# Which line is the energy?

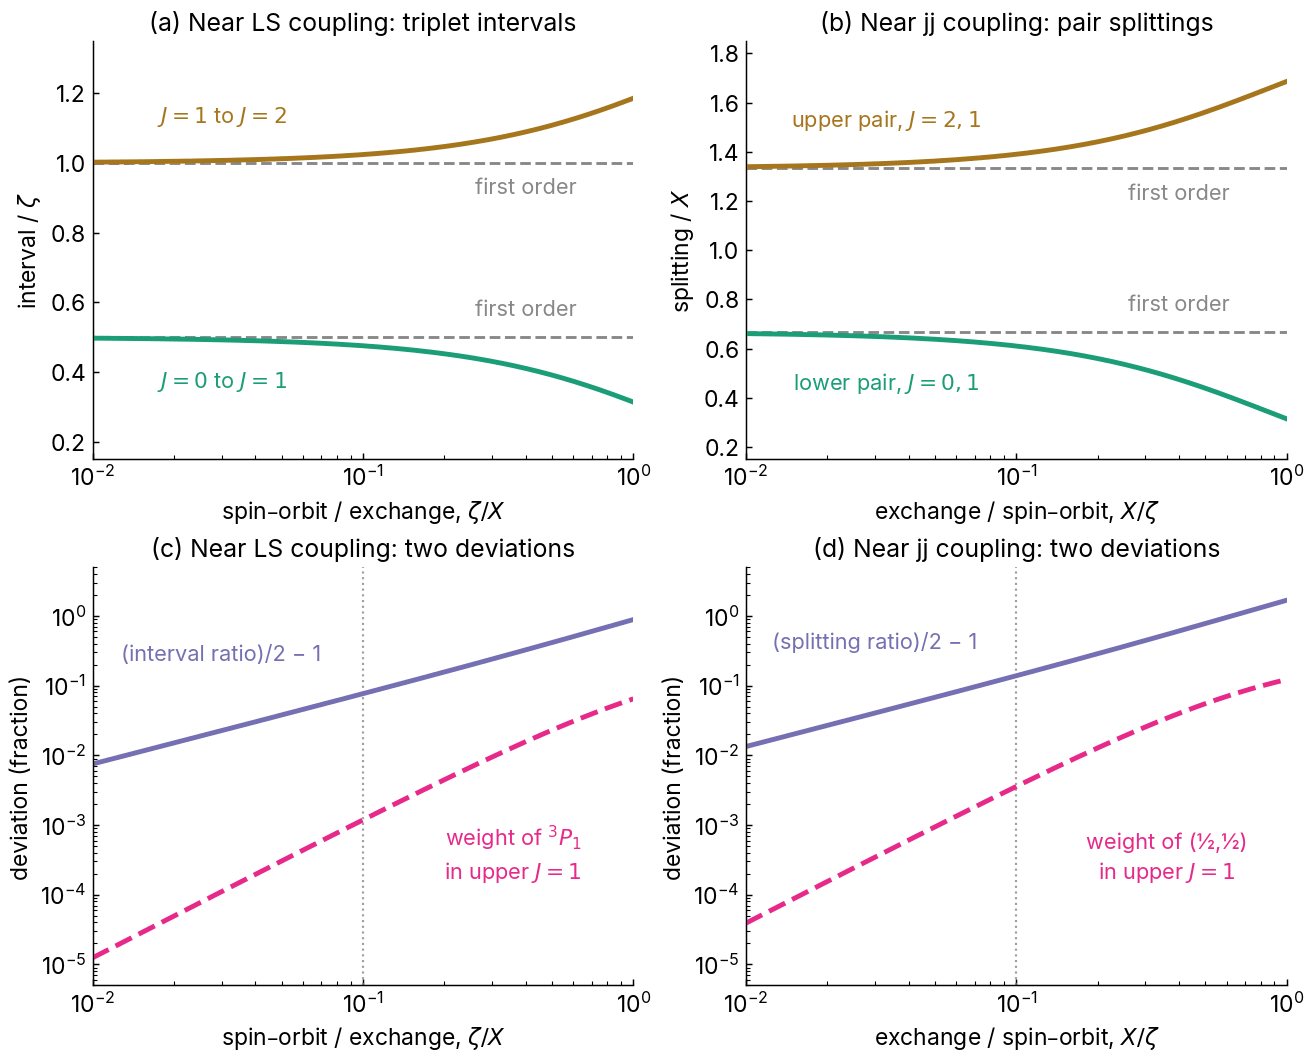

An sp configuration has two $J=1$ levels, which mix when spin–orbit coupling $\zeta$ and exchange $X$ compete. The curves come from the exact 2×2 solution for one configuration with a single p radial function.

**Task.** Cover the coloured labels in (c) and (d). In each panel, one line is computed from level spacings alone and the other is the foreign weight in the upper $J=1$ state. Assign them by counting the decades each line climbs between the left edge and the dotted line.

**Answer.** The steeper line is the weight.

**Reasoning.** Variational habit suggests the opposite: energies are good to second order when states are good only to first, so the energy test should fade faster. The level shift is indeed second order, $V^2/\Delta$, for a coupling $V$ across a gap $\Delta$. But the spacings it disturbs are themselves first order: $\zeta/2$ and $\zeta$ near LS coupling, $2X/3$ and $4X/3$ near jj. Dividing by them removes one power. The teal and olive curves in (a) and (b) show this relative shift, one spacing shrinking while the other grows. The weight, $V^2/\Delta^2$, has no such divisor and stays quadratic.

The two lines are therefore tied together. Let $a$ be the smaller first-order spacing, $d$ the solid line and $w$ the dashed one. To leading order

$$d=\frac{3V^2}{2a\Delta},\qquad w=\frac{V^2}{\Delta^2}=\frac{4a^2}{9V^2}\,d^2 .$$

Near LS coupling $V^2=\zeta^2/2$; near jj coupling $V^2=8X^2/9$. Both give $a^2/V^2=\tfrac12$, so in both limits

$$w\approx\tfrac29\,d^2 .$$

Try it on the dotted line in (d): square the solid line's value, take two ninths, and you land about a fifth above the dashed line, the mark of higher orders.

A spacing ratio 10% away from 2 thus goes with a foreign weight of only about 0.2%. In a real atom, spin–other-orbit coupling also disturbs the intervals, so this conversion belongs to the model.